# Boxcar optimum for a bounded transport distribution

## Definitions

Consider electrons of charge $-e$ in a bulk crystal, in linear response and the relaxation-time approximation. The transport distribution is $\Sigma(E)=v^2 g\tau$, with velocity $v$ along the transport direction, density of states $g$ per energy and volume, and relaxation time $\tau$. Let $g\tau$ be constant and $v\le v_{\max}$, so that $0\le\Sigma\le\Sigma_{\max}=v_{\max}^2(g\tau)$.

With $x=(E-\mu)/k_BT$, $s=\Sigma/\Sigma_{\max}$ and $w(x)=1/[4\cosh^2(x/2)]$, define

$$I_n=\int s(x)\,x^n w(x)\,dx,\qquad \lambda=\frac{\kappa_L}{k_B^2T\,\Sigma_{\max}} .$$

Then

- $\sigma=e^2\Sigma_{\max}I_0$
- $S=-(k_B/e)\,I_1/I_0$
- $\kappa_e=k_B^2T\,\Sigma_{\max}(I_2-I_1^2/I_0)$

and therefore

$$zT=\frac{S^2\sigma T}{\kappa_e+\kappa_L}=\frac{I_1^2}{I_0(I_2+\lambda)-I_1^2}.$$

Take $I_1>0$; the mirror image $x\to-x$ covers $I_1<0$.

## The general rule

$zT$ grows with $r=I_1^2/[I_0(I_2+\lambda)]$, because $zT=r/(1-r)$. A small change $\delta s$ gives

$$\delta\ln r=\int \delta s\,w\left[\frac{2x}{I_1}-\frac1{I_0}-\frac{x^2}{I_2+\lambda}\right]dx .$$

At a maximum no allowed $\delta s$ may raise $r$. Hence $s=1$ where the bracket is positive and $s=0$ where it is negative. The bracket is a downward parabola, so $\Sigma$ is a boxcar with edges

$$x_\mp=\frac{I_2+\lambda}{I_1}\left(1\mp\frac1{\sqrt{1+zT}}\right).$$

The moments are taken over the boxcar itself, so the edges must be found self-consistently.

For $\lambda\to\infty$ the $x^2$ term drops out. The boxcar becomes a step that starts at $x_s=I_1/(2I_0)$. For a step, $I_0=1/(1+e^{x_s})$ and $I_1=x_sI_0+\ln(1+e^{-x_s})$, which gives

$$\ln(1+e^{-x_s})=\frac{x_s}{1+e^{x_s}} .$$

The root is $x_s=1.145$. It follows that $|S|=2x_s\,k_B/e=2.29\,k_B/e$, and the power factor is $S^2\sigma=1.27\,k_B^2\Sigma_{\max}$.

## The smallest model: three lines

A boxcar needs one channel below it, one inside and one above. Replace the continuum by three sharp lines at assumed positions $x=\tfrac12,\,3,\,8$:

$$\Sigma(E)=\Sigma_{\max}k_BT\sum_j s_j\,\delta(E-E_j),\qquad 0\le s_j\le1 .$$

The bound now limits the area of each line, and $I_n=\sum_j s_j\,w(x_j)\,x_j^n$.

**Each line is fully on or fully off.** The moment $I_1$ is linear in the $s_j$, and $\sqrt{I_0(I_2+\lambda)}$ is concave. The set where their ratio $\sqrt r$ stays below a given value is therefore convex, so on any segment the largest $r$ lies at an end. Seven non-empty on/off patterns remain.

**The line at ½ stays off.** Write

$$\frac1{zT}=\frac{I_0I_2-I_1^2}{I_1^2}+\lambda\,\frac{I_0}{I_1^2}.$$

The first term is never negative, and it vanishes for a single line. Every pattern that contains the line at ½, and also the line at 8 alone, has a smaller $I_1^2/I_0$ than the line at 3 alone. All of these lose to $\{3\}$ at every $\lambda>0$, which leaves $\{3\}$ and $\{3,8\}$.

**One crossing decides.** With $p=w(3)$ and $q=w(8)$,

$$zT_{\{3\}}=\frac{9p}{\lambda},\qquad zT_{\{3,8\}}=\frac{(3p+8q)^2}{25pq+\lambda(p+q)} .$$

They are equal at

$$\lambda^*=\frac{225\,p^2}{39p+64q}.$$

Below $\lambda^*$ the optimum is the boxcar $\{3\}$; above it, the step $\{3,8\}$.

The crossing of the two remaining patterns is plotted as the ratio $zT_{\{3,8\}}/zT_{\{3\}}$ against $\lambda$, with the line positions held at $x=3$ and $x=8$. The ratio rises through 1 at $\lambda^*=0.257$: adding the line at 8 lowers $zT$ to the left of this point and raises it to the right.

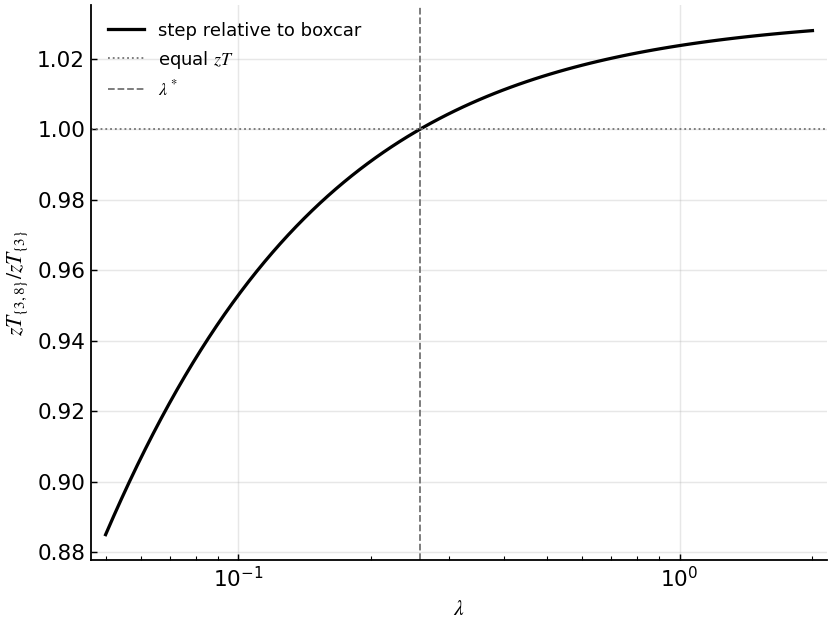

## Numbers

Take $T=300$ K and $\kappa_L=0.5$ W/(m K), with assumed values $v_{\max}=4 \times 10^{5}$ m/s and $g\tau=4 \times 10^{7}$ s/(eV cm³). Then $\lambda=0.219$, while $\lambda^*=0.257$ corresponds to $\kappa_L=0.588$ W/(m K). The model crystal is on the boxcar side.

For $\{3\}$, let $u=1/zT=\lambda/(9p)$. The general edge formula becomes

$$x_\mp=3\left[1+u\mp\sqrt{u(1+u)}\right].$$

The table compares the lines with the continuum at the same $\lambda$, and then in the step limit.

| Quantity | Three lines | Continuum |
|---|---|---|
| Lower edge $x_-$ | 1.88 | 2.01 |
| Upper edge $x_+$ | 7.35 | 5.65 |
| $\lvert S\rvert$ in $k_B/e$ | 3 | 2.96 |
| $zT$ | 1.86 | 3.42 |
| Step threshold, $\lambda\to\infty$ | 1.52 | 1.14 |
| Step $\lvert S\rvert$ in $k_B/e$ | 3.04 | 2.29 |
| Step power factor in $k_B^2\Sigma_{\max}$ | 0.420 | 1.27 |

The values differ because the two distributions have different moments, but the selection is the same. At this $\lambda$ both windows contain 3 and exclude ½ and 8. In the step limit both thresholds lie between ½ and 3, so the lines at 3 and 8 are on.

The model also shows how to use the quadratic. At $\lambda^*$ the upper edge computed for $\{3\}$ is 7.95, still below 8, yet $\{3,8\}$ already performs equally well. The edge condition is necessary for a maximum; when several patterns satisfy it, compare their $zT$ values.